# Memory of incomplete removal and the two limits of etch per cycle

A copper film is etched by repeating two steps: an oxidant pulse converts its surface to oxide, and a β-diketone pulse carries oxide away as volatile products. If the diketone pulse is short, some oxide survives and slows the next oxidation. The residue is therefore a memory passed from cycle to cycle. The derivation below finds the state to which this memory leads, the etch per cycle in that state, and how quickly it is approached.

## Premises and conventions

**Geometry.** The oxide is a flat, uniform, compact layer of one composition. Its thickness is the sole variable that describes the surface at a given moment.

**Oxidation.** During the oxidant pulse, of duration $t$, a mobile species crosses the oxide by steady diffusion under a fixed concentration difference $\Delta c$. With diffusivity $D$, its flux through a layer of thickness $z$ is $D\,\Delta c/z$. If each arriving particle creates an oxide volume $\Omega$, then

$$
\frac{dz}{dt'}=\frac{\Omega D\,\Delta c}{z}=\frac{K}{2z},\qquad K=2\Omega D\,\Delta c .
$$

The convention for the parabolic constant is thus $d(z^2)/dt'=K$, and $K$ is the same in every cycle. This squared form also defines growth from a bare surface, where $z=0$.

**Removal.** The diketone removes oxide at a constant rate $v$, measured as thickness per time, for as long as oxide is present. It does not attack the metal. A pulse of duration $\tau$ can therefore remove up to

$$
r=v\tau
$$

of oxide. No oxide forms during this pulse or during the purges.

**Volume ratio.** Consuming a metal thickness $h$ produces an oxide thickness $Rh$, with $R$ constant and the lateral area unchanged. An oxide thickness $z$ accordingly contains the metal of a film of thickness $z/R$.

**Numbering.** Cycle $n$ starts with residue $x_{n-1}$, reaches thickness $y_n$ after oxidation, and ends with residue $x_n$ after removal. Two metal thicknesses are distinguished:

- the metal consumed by oxidation, $c_n=(y_n-x_{n-1})/R$;
- the metal released from the surface, $e_n=(y_n-x_n)/R$.

The etch per cycle is $e_n$. It equals $c_n$ when the residue repeats, $x_n=x_{n-1}$.

## One cycle as a map

Integration of $d(z^2)/dt'=K$ over the oxidant pulse gives

$$
y_n^2=x_{n-1}^2+Kt .
$$

It is convenient to write

$$
s=\sqrt{Kt},
$$

which is the oxide thickness grown on a bare surface in one pulse. Removal subtracts $r$, unless less than $r$ is present, in which case it subtracts everything. Hence

$$
y_n=\sqrt{x_{n-1}^2+s^2},\qquad x_n=\max(0,\;y_n-r).
$$

The growth in one cycle can be written as

$$
y_n-x_{n-1}=\frac{y_n^2-x_{n-1}^2}{y_n+x_{n-1}}
=\frac{s^2}{\sqrt{x_{n-1}^2+s^2}+x_{n-1}} .
$$

The denominator rises with $x_{n-1}$, so a thicker residue means less new oxide. This is the feedback that permits a stable state even when removal is incomplete.

## The repeating states

Let $x_*$ be a residue that reproduces itself, and let $y_*$ be the corresponding thickness before removal. There are two possibilities.

**A clean surface repeats.** If $x_*=0$, oxidation gives $y_*=s$. The next residue is zero if and only if $s\le r$. The pulse then removes the thickness $s$, and the etch per cycle is $s/R$.

**A residue repeats.** If $x_*>0$, removal has subtracted the full amount $r$, so

$$
y_*-x_*=r .
$$

Oxidation requires

$$
y_*^2-x_*^2=s^2 .
$$

Factoring the second equation and inserting the first gives $r(y_*+x_*)=s^2$, or

$$
y_*+x_*=\frac{s^2}{r}.
$$

Half the sum and half the difference of the two linear equations are

$$
\boxed{\,y_*=\frac{Kt+r^2}{2r},\qquad x_*=\frac{Kt-r^2}{2r}\,}
$$

The assumption $x_*>0$ holds if and only if $Kt>r^2$, which is $s>r$. The etch per cycle is then $r/R$.

The conditions $s\le r$ and $s>r$ exclude each other and cover all cases. For every choice of pulses there is thus one repeating state, and its etch per cycle is

$$
\boxed{\,e_*=\frac{\min\!\left(r,\sqrt{Kt}\right)}{R}\,}
$$

The first limit, $r/R$, is set by removal. The second, $\sqrt{Kt}/R$, is set by oxidation.

The sum $x_*+y_*=Kt/r$ has a direct reading. The mean of the thicknesses before and after oxidation is $\bar z=Kt/(2r)$. At this thickness the parabolic growth rate is $K/(2\bar z)=r/t$, which over a duration $t$ supplies the amount $r$ that the diketone takes away.

## Approach to the state with a residue

A repeating state describes the process after many cycles if other starting thicknesses lead to it. Take first $s>r$. Since $y_n\ge s>r$, the diketone pulse never clears the surface, and the map is

$$
x_n=\sqrt{x_{n-1}^2+s^2}-r .
$$

Subtract the same equation for $x_*$. Multiplying and dividing by the sum of the roots gives

$$
x_n-x_*=\frac{x_{n-1}+x_*}{y_n+y_*}\,(x_{n-1}-x_*) .
$$

The fraction is positive because $x_*>0$. It is less than one because $x_{n-1}<y_n$ and $x_*<y_*$. The deviation keeps its sign and shrinks, so all residues lie between $x_0$ and $x_*$.

To show that the deviation shrinks to zero, let $X$ be the larger of $x_0$ and $x_*$, and define

$$
q=\frac{X}{\sqrt{X^2+s^2}}<1 .
$$

The function $x/\sqrt{x^2+s^2}$ increases with $x$. Hence $x_{n-1}\le q\,y_n$ and $x_*\le q\,y_*$. Adding these inequalities shows that the fraction is at most $q$, and therefore

$$
|x_n-x_*|\le q^n\,|x_0-x_*| .
$$

The right-hand side tends to zero for every initial residue. The state with a residue is stable against disturbances of any size within the premises.

For a clean start, $x_0=0$ and $X=x_*$. Then $q=x_*/y_*$, and the bound becomes

$$
0<x_*-x_n\le \lambda^n x_*,\qquad
\lambda=\frac{x_*}{y_*}=\frac{Kt-r^2}{Kt+r^2}.
$$

## Approach to the clean state

Now take $s<r$. For non-negative $x$,

$$
\sqrt{x^2+s^2}\le x+s,
$$

as squaring both sides shows. A cycle that leaves a residue thus satisfies

$$
x_n=y_n-r\le x_{n-1}-(r-s).
$$

Each such cycle lowers the residue by at least $r-s$. If $k$ successive cycles leave a residue, then $0<x_k\le x_0-k(r-s)$, which requires

$$
k<\frac{x_0}{r-s}.
$$

The surface becomes clean after a finite number of cycles. It then stays clean after every removal, because each oxidation grows $s<r$.

At the boundary $s=r$, the map for $x_{n-1}>0$ is

$$
x_n=\sqrt{x_{n-1}^2+r^2}-r
=\frac{x_{n-1}^2}{\sqrt{x_{n-1}^2+r^2}+r}.
$$

The last form is positive and smaller than $x_{n-1}$, since the denominator exceeds $x_{n-1}$. The residues decrease and have a limit. By continuity this limit repeats under the map, and the sole repeating state at $s=r$ is zero. The denominator is also at least $2r$, so $x_n\le x_{n-1}^2/(2r)$: near the clean state, the residue shrinks quadratically.

## Length of the memory

Return to $s>r$ and consider a small deviation from the repeating state. Differentiating the map gives

$$
\left.\frac{dx_n}{dx_{n-1}}\right|_{x_*}
=\frac{x_*}{\sqrt{x_*^2+s^2}}
=\frac{x_*}{y_*}=\lambda .
$$

To first order, a deviation is multiplied by $\lambda$ in each cycle. Define the memory length $N_{\rm m}$ as the number of cycles, treated as a continuous count, over which it falls by a factor $e$. Then $\lambda^{N_{\rm m}}=e^{-1}$, and

$$
N_{\rm m}=\frac{1}{\ln(1/\lambda)} .
$$

With $u=r^2/(Kt)$, the factor is $\lambda=(1-u)/(1+u)$. Since $\operatorname{artanh}u=\tfrac12\ln[(1+u)/(1-u)]$,

$$
N_{\rm m}=\frac{1}{2\operatorname{artanh}\!\left(r^2/Kt\right)} .
$$

For $r^2/Kt\to0$, the relation $\operatorname{artanh}u/u\to1$ gives

$$
N_{\rm m}\,\frac{r^2}{Kt}\to\frac12 .
$$

In this limit, halving the diketone pulse at a fixed oxidant pulse multiplies the memory length by four, because $r=v\tau$.

The memory also determines how the surface responds to one irregular diketone pulse. Let the process be in its repeating state, and let one pulse remove $r+\delta$ instead of $r$, where $|\delta|$ is small and the surface is not cleared. That pulse releases an additional metal thickness $\delta/R$ and changes the residue by $-\delta$. The growth in the following oxidation has the derivative

$$
\frac{d}{dx}\left(\sqrt{x^2+s^2}-x\right)\bigg|_{x_*}=\lambda-1 .
$$

The first following oxidation thus consumes an additional $(1-\lambda)\delta/R$ of metal. The residue deviation is multiplied by $\lambda$ per cycle, so in the $m$th following cycle the additional consumption is

$$
\Delta c_m=(1-\lambda)\lambda^{m-1}\frac{\delta}{R}.
$$

The geometric series over all $m\ge1$ sums to $\delta/R$. The additional metal released at once is replaced in the oxide gradually, over the memory length.

## Released metal and consumed metal

From the definitions of the two metal thicknesses,

$$
R(c_n-e_n)=x_n-x_{n-1}.
$$

Summation over $N$ cycles cancels the intermediate residues:

$$
\sum_{n=1}^{N}c_n=\sum_{n=1}^{N}e_n+\frac{x_N-x_0}{R}.
$$

The last term is the change in the metal stored as oxide.

For $s>r$, the surface is never cleared, and $e_n=r/R$ in every cycle from the first. The released metal shows no transient. The consumed metal does: from a clean start it is $c_1=s/R$, and it approaches $r/R$ as the residue approaches $x_*$. The cumulative excess of consumption over release tends to $x_*/R$.

This distinction affects an etch per cycle found from a total metal loss. Suppose that $N$ cycles start from a clean surface and that the final residue is then stripped by a long diketone pulse. The metal loss divided by $N$ is

$$
e_{\rm app}=\frac{r}{R}+\frac{x_N}{NR}.
$$

The second term is positive and tends to zero as $N\to\infty$, because $x_N$ remains below $x_*$. A short run followed by a strip therefore gives more than the stable etch per cycle.

## Varying the two pulses

**Oxidant pulse varied, diketone pulse fixed.** The two limits meet at

$$
t_{\rm c}=\frac{r^2}{K}.
$$

Below $t_{\rm c}$, the stable etch per cycle grows as $\sqrt t$. Above it, the etch per cycle is constant at $r/R$, while the oxide before removal continues to thicken linearly in $t$:

$$
y_*=\frac{Kt+r^2}{2r}.
$$

The plateau in etch per cycle arises from limited removal, with no self-limit in the oxidation law. At $t_{\rm c}$ both expressions for $y_*$ equal $r$. Their slopes also agree, because

$$
\frac{d\sqrt{Kt}}{dt}\bigg|_{t_{\rm c}}=\frac{K}{2r}.
$$

The oxide thickness thus passes smoothly between the regimes, whereas the slope of the etch per cycle drops from $K/(2rR)$ to zero.

**Diketone pulse varied, oxidant pulse fixed.** The limits meet at

$$
\tau_{\rm c}=\frac{\sqrt{Kt}}{v}.
$$

Below $\tau_{\rm c}$, the stable etch per cycle is $v\tau/R$. Above it, the value is $\sqrt{Kt}/R$, independent of $\tau$.

A pulse of duration $\tau_{\rm c}$ keeps a clean surface clean. It does not clear in one step a surface already in the state with a residue, because

$$
y_*-s=\frac{(s-r)^2}{2r}>0 .
$$

Clearing that surface in one pulse takes a duration $y_*/v$, where $y_*$ belongs to the earlier, shorter pulse.

## Illustration: copper with a short diketone pulse

Consider a model copper film with an assumed parabolic constant $K=$ 0.5 nm²/s, an assumed diketone removal rate $v=$ 0.4 nm/s, and an assumed volume ratio $R=$ 1.7. The oxidant pulse lasts 8 s and the diketone pulse 2 s. The results are those of this model.

The two thicknesses to compare are

$$
s=\sqrt{Kt}= 2\ \text{nm},\qquad r=v\tau= 0.800\ \text{nm}.
$$

Since $s>r$, removal sets the stable etch per cycle:

$$
e_*=\frac rR= 0.471\ \text{nm}.
$$

The oxide settles at $y_*=$ 2.90 nm before removal and $x_*=$ 2.10 nm after it. The deviation factor is $\lambda=$ 0.724, and the memory length is $N_{\rm m}=$ 3.10 cycles.

Iterating the map from a clean surface gives the following values.

| Cycle | Oxide before removal (nm) | Residue (nm) | Metal consumed (nm) | Metal released (nm) |
|---|---:|---:|---:|---:|
| 1 | 2 | 1.20 | 1.18 | 0.471 |
| 2 | 2.33 | 1.53 | 0.666 | 0.471 |
| 3 | 2.52 | 1.72 | 0.581 | 0.471 |
| 4 | 2.64 | 1.84 | 0.540 | 0.471 |
| 5 | 2.72 | 1.92 | 0.517 | 0.471 |
| 6 | 2.77 | 1.97 | 0.502 | 0.471 |
| Limit | 2.90 | 2.10 | 0.471 | 0.471 |

If the residue is stripped after six cycles, the total metal loss divided by six is 0.664 nm. This exceeds the stable etch per cycle by the stored contribution $x_6/(6R)=$ 0.193 nm.

With the same diketone pulse, an oxidant pulse of $t_{\rm c}=$ 1.28 s would give the same stable etch per cycle, with 0.800 nm of oxide before removal. With the original oxidant pulse, the diketone pulse at which oxidation becomes limiting is $\tau_{\rm c}=$ 5 s.

The stable etch per cycle stops rising at $t_{\rm c}$, while the oxide before removal keeps thickening and a residue appears. The curves show the repeating state as the oxidant pulse $t$ is varied, with the diketone pulse fixed at 2 s, $K=$ 0.5 nm²/s, $v=$ 0.4 nm/s and $R=$ 1.7.

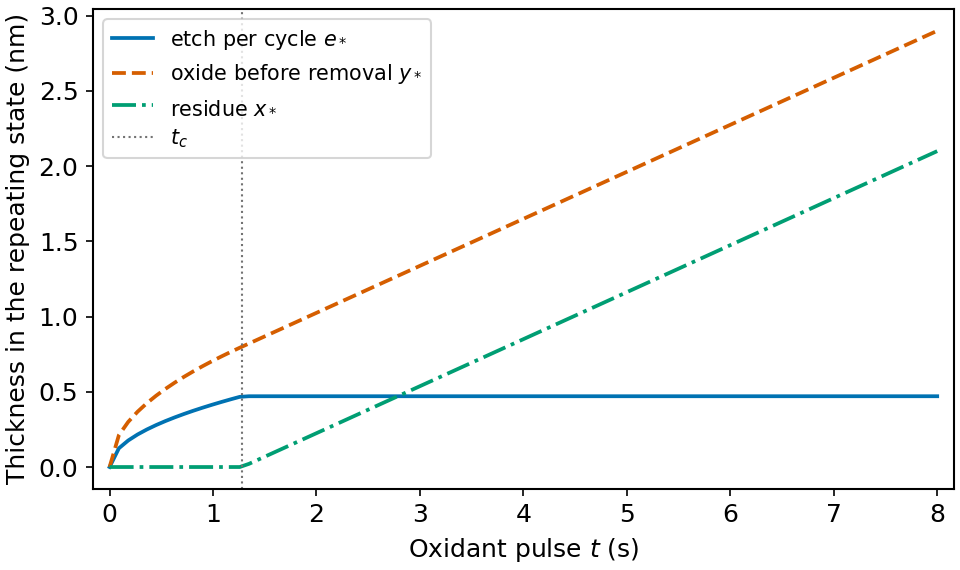

Finally, let the process reach its state with a residue, and then lengthen the diketone pulse to 6 s. The removable thickness becomes 2.40 nm, which exceeds $s$. The first long pulse acts on 2.90 nm of oxide and leaves 0.500 nm. After the next oxidation, 2.06 nm is present, and the second long pulse clears it. The metal released in these two cycles is 1.41 nm and 1.21 nm. From the third cycle onward it is $\sqrt{Kt}/R=$ 1.18 nm, the oxidation limit, and the memory of the short pulses is gone.